Dear colleague,

Each dislocation threading your germanium film drains carriers from the area around it. The six problems below turn that picture into a lifetime and then into a pump current.

The premises are these. The dislocations are parallel lines normal to the film, with ρ lines per unit area. Excess electrons and holes move together, with a common excess density n and a constant ambipolar diffusivity D. Pairs are generated at a uniform rate G per unit volume. The top and bottom faces do not capture carriers, so n does not vary along the lines and the diffusion is two-dimensional. The dislocation cores, of radius r₀, are the sole sink, and they absorb perfectly: n = 0 at r = r₀.

I also use a cell model. Each line sits at the centre of a circular cell whose area is its share of the film, πR² = 1/ρ, so that

R = 1/√(πρ).

No net current crosses the rim of a cell: dn/dr = 0 at r = R.

PROBLEM 1. The density around one dislocation

Find the steady density n(r) for r₀ ≤ r ≤ R.

Solution. In steady state, diffusion balances generation:

(D/r) d/dr (r dn/dr) = −G.

Multiply by r/D and integrate once:

r dn/dr = C − Gr²/(2D).

The rim condition gives C = GR²/(2D), hence

dn/dr = (G/2D) (R²/r − r).

Integrate again from the core, where n = 0:

n(r) = (G/2D) [R² ln(r/r₀) − (r² − r₀²)/2].

The slope is positive for every r < R, so the density rises all the way from the core to the rim.

PROBLEM 2. Where the carriers go

Show that the core captures exactly what the cell generates.

Solution. Per unit length of line, the inward diffusion current at the core, counted in pairs per unit time, is

2πr₀ D (dn/dr at r₀) = 2πr₀ D · (G/2D)(R²/r₀ − r₀) = πG(R² − r₀²).

The right-hand side is G times the area of the cell outside the core. Generation and capture therefore balance, and a lifetime can be defined from either one.

PROBLEM 3. The lifetime of the ring-shaped cell

Define the lifetime as τ = n̄/G, where n̄ is the average of n over the area between core and rim. Calculate it for any r₀ < R.

Solution. Two integrals from r₀ to R are needed:

∫ r ln(r/r₀) dr = (R²/2) ln(R/r₀) − (R² − r₀²)/4,

∫ r (r² − r₀²)/2 dr = (R² − r₀²)²/8.

The average is n̄ = 2 ∫ n r dr / (R² − r₀²). Insert the profile of Problem 1 and write ε = r₀/R:

τ = (R²/2D) B(ε),

B(ε) = ln(1/ε)/(1 − ε²) − 1/2 − (1 − ε²)/4.

The generation rate has cancelled, because the diffusion problem is linear in n.

PROBLEM 4. The thin-core limit

Reduce the result to the case r₀ ≪ R, and find what the reduction leaves out.

Solution. As ε → 0, the product ε² ln(1/ε) tends to zero, so B(ε) − ln(1/ε) → −1/2 − 1/4 = −3/4. With R² = 1/(πρ), the lifetime becomes

τ_d = [ln(R/r₀) − 3/4] / (2πDρ), with R = 1/√(πρ).

The part left out of the bracket is

B(ε) − [ln(1/ε) − 3/4] = ε² ln(1/ε)/(1 − ε²) + ε²/4.

Both terms are positive for 0 < ε < 1, so the short formula lies slightly below the ring result when the core is thin.

The two factors have separate origins. The prefactor 1/(2πDρ) equals R²/(2D), a diffusion time across the cell. The logarithm expresses how hard it is for carriers to find a narrow target in two dimensions.

PROBLEM 5. The same lifetime from a pulse

Suppose that you switch off the steady pump and instead create a uniform density n₀ with a short pulse at t = 0. How does τ appear in the decay of the average density n̄(t)?

Solution. After the pulse, ∂n/∂t = D∇²n, with the same conditions at core and rim. A mode that did not decay would have ∇²n = 0; zero slope at the rim would make it constant, and the absorbing core would make that constant zero. Every mode therefore decays, and n → 0 at late times.

Define U(r) = ∫ n(r,t) dt, taken from 0 to ∞. Integrating the diffusion equation over time gives

D∇²U = −n₀,

with U = 0 at the core and dU/dr = 0 at the rim. This is Problem 1 with G replaced by n₀. The average of U is thus n₀τ, which means

∫ [n̄(t)/n₀] dt = τ, from 0 to ∞.

For a signal proportional to the average excess density, normalise the trace to its value at t = 0 and take the area under it. Within the premises above, that area is the steady-state lifetime, and no exponential fit is needed.

PROBLEM 6. Germanium on silicon

Apply the result to a model germanium film on silicon with ρ = 10⁷ cm⁻². Take an assumed ambipolar diffusivity D = 20 cm²/s and an assumed core radius r₀ = 5 nm. Find:

(a) the lifetime;
(b) the current density that sustains an assumed average excess density n̄ = 10¹⁸ cm⁻³ in a film of assumed thickness d = 300 nm, without stimulated emission;
(c) the effect of a tenfold lower dislocation density;
(d) the effect of a doubled core radius.

Solution.

(a) The cell radius is R = 1.78 µm, and ln(R/r₀) = 5.88. The ratio r₀/R is 0.00280, so the thin-core formula applies:

τ_d = 4.08 ns.

The ring formula of Problem 3 gives a value larger by a fraction 9.4 × 10⁻⁶. This lifetime belongs to the model: it rests on the assumed D and r₀.

(b) Let every injected pair enter the film and be supplied uniformly. Sustaining n̄ takes a generation rate G = n̄/τ_d. Each pair costs one elementary charge q, so, with the core area fraction ε² dropped as in the thin-core limit,

J = q d n̄/τ_d = 1180 A/cm².

This current feeds the dislocations alone, since the model contains no other recombination.

(c) Write Λ = ln(R/r₀) − 3/4. At fixed D and r₀, a tenfold lower ρ multiplies the prefactor by 10 and R by √10. Hence

τ_d(ρ/10)/τ_d(ρ) = 10 [1 + ln 10/(2Λ)] = 12.2.

The lifetime rises to 50.0 ns. The gain exceeds a factor of ten because the cores become harder to find as well as fewer. The current density for the same n̄ and d falls to 96.2 A/cm².

(d) Doubling r₀ subtracts ln 2 from Λ, so the lifetime falls by the fraction ln 2/Λ, which is 13.5 percent here. Doubling D, by contrast, halves the lifetime. In this model film, an uncertainty of a factor of two in the diffusivity therefore matters more than the same uncertainty in the core radius.

The plot below shows the thin-core lifetime τ_d against ρ for the model film, with D = 20 cm²/s and r₀ = 5 nm held fixed, and again with either r₀ or D doubled. All three lifetimes fall as the dislocation density rises. Over the whole range shown, doubling the diffusivity lowers the lifetime more than doubling the core radius does.

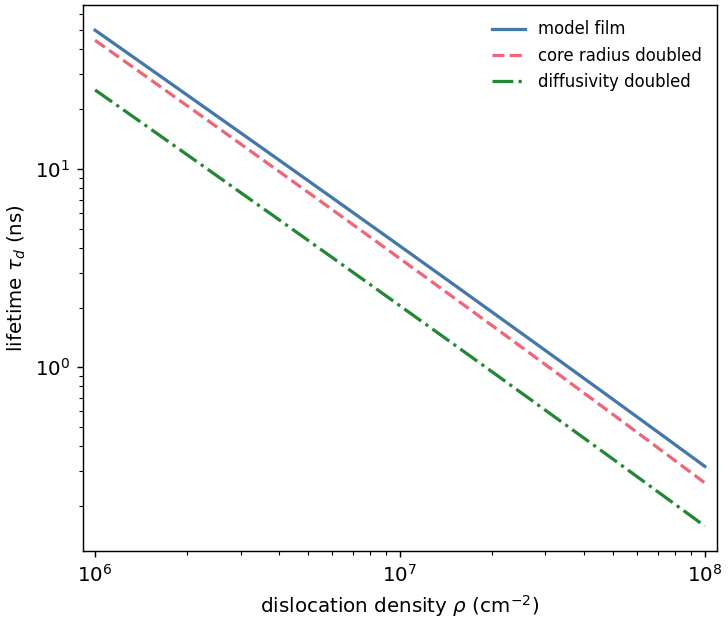

